# Which two lines make the ion swing?

A flash of light lifts one electron of an ion from its full $p$ shell into the empty $d$ shell. At that moment the ion is in the term $^1P$, with total spin zero. The hole left in the $p$ shell couples spin to orbital motion, with strength $\zeta_p$, and the ion starts to wander into the spin-one terms $^3D$ and $^3P$.

This is a calculation for a free model ion, not a particular element. The flash is taken as sudden, so that it excites three energy states together. Each state gives one absorption line, and the line's share in panel (c) is the probability of finding the fresh ion in that state.

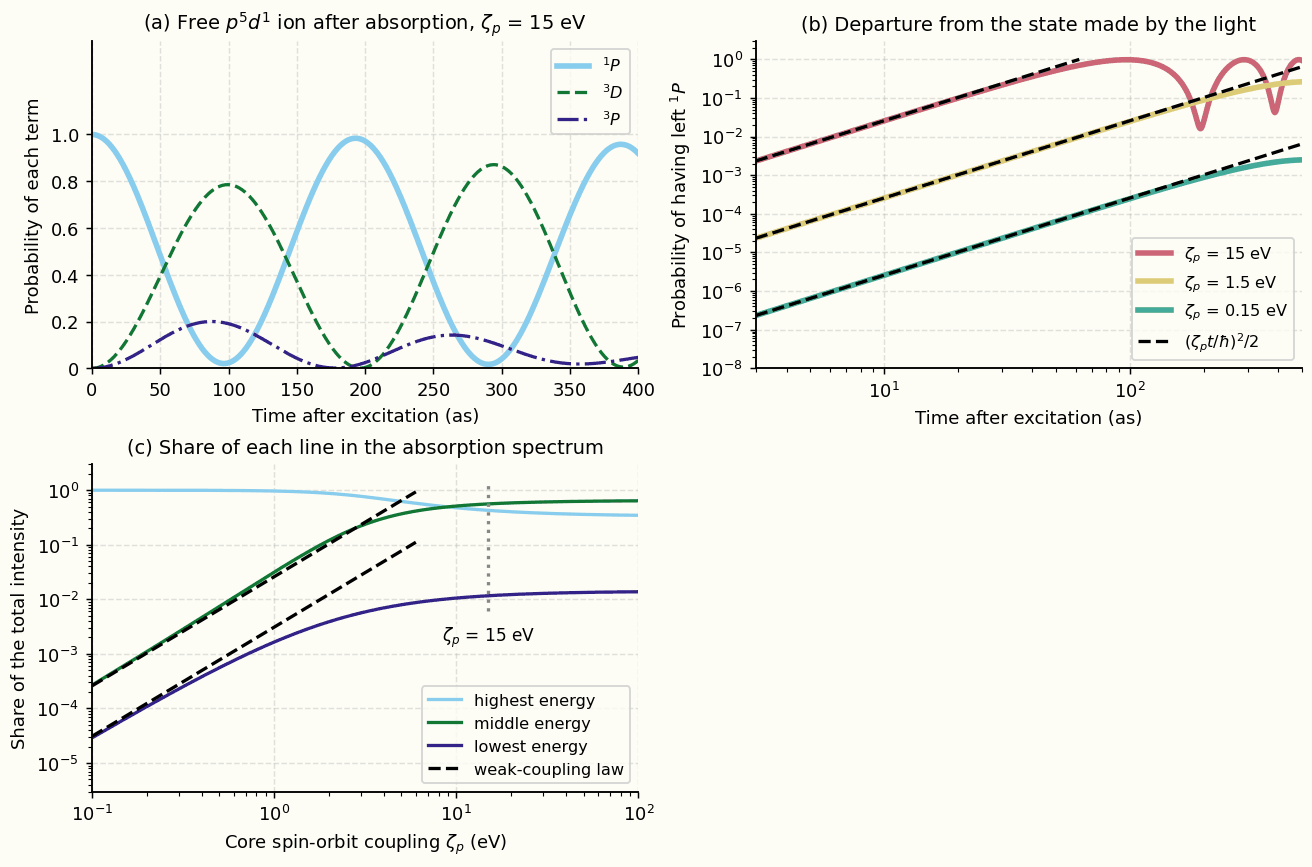

**Your task.** Follow the ion with $\zeta_p = 15$ eV.

1. Which two of the three lines drive the large swing of the light blue curve in (a)?
2. How far apart in energy are they?
3. Where does the remaining line leave its mark?

## Line of reasoning

**The pair.** Two energy states with shares $a$ and $b$ drift out of step and back again. Together they can carry the ion out of $^1P$ with a probability of up to $4ab$. In (a) the light blue curve falls almost to zero, so $4ab$ must be close to 1, which requires two shares near one half.

Go up the dotted line in (c). Only the highest and middle lines qualify. Any pair that includes the lowest line, with its share of about 0.01, gives at most about $4 \times 0.01 \times 0.6 \approx 0.02$.

**The gap.** The two states are back in step after a time $T = h/\Delta E$, where $\Delta E$ is their energy difference and $h = 4136$ eV·as is Planck's constant (1 as = $10^{-18}$ s). Read from (a) when the light blue curve reaches its first new maximum, and divide $h$ by that time. You should get about 21 eV. A clock reading has given the distance between two spectral lines.

**The third line.** Now follow the same ion in (b), on the salmon curve, which shows the probability of having *left* $^1P$. Each sharp dip is a return. With only two states, every return would be perfect and every dip would plunge towards zero, without a floor on this logarithmic scale. These dips do have floors, and the second floor is higher than the first: the lowest state is out of step when the other two meet again.

The floor even weighs that state. When the two strong states are in step, they act as one state with share 0.99, so the third can keep the ion away with a probability of at most

$$4 \times 0.01 \times 0.99 \approx 0.04.$$

Compare this with the second dip: it stops close to that limit. A line with one hundredth of the absorption can therefore spoil a return by four times its own share.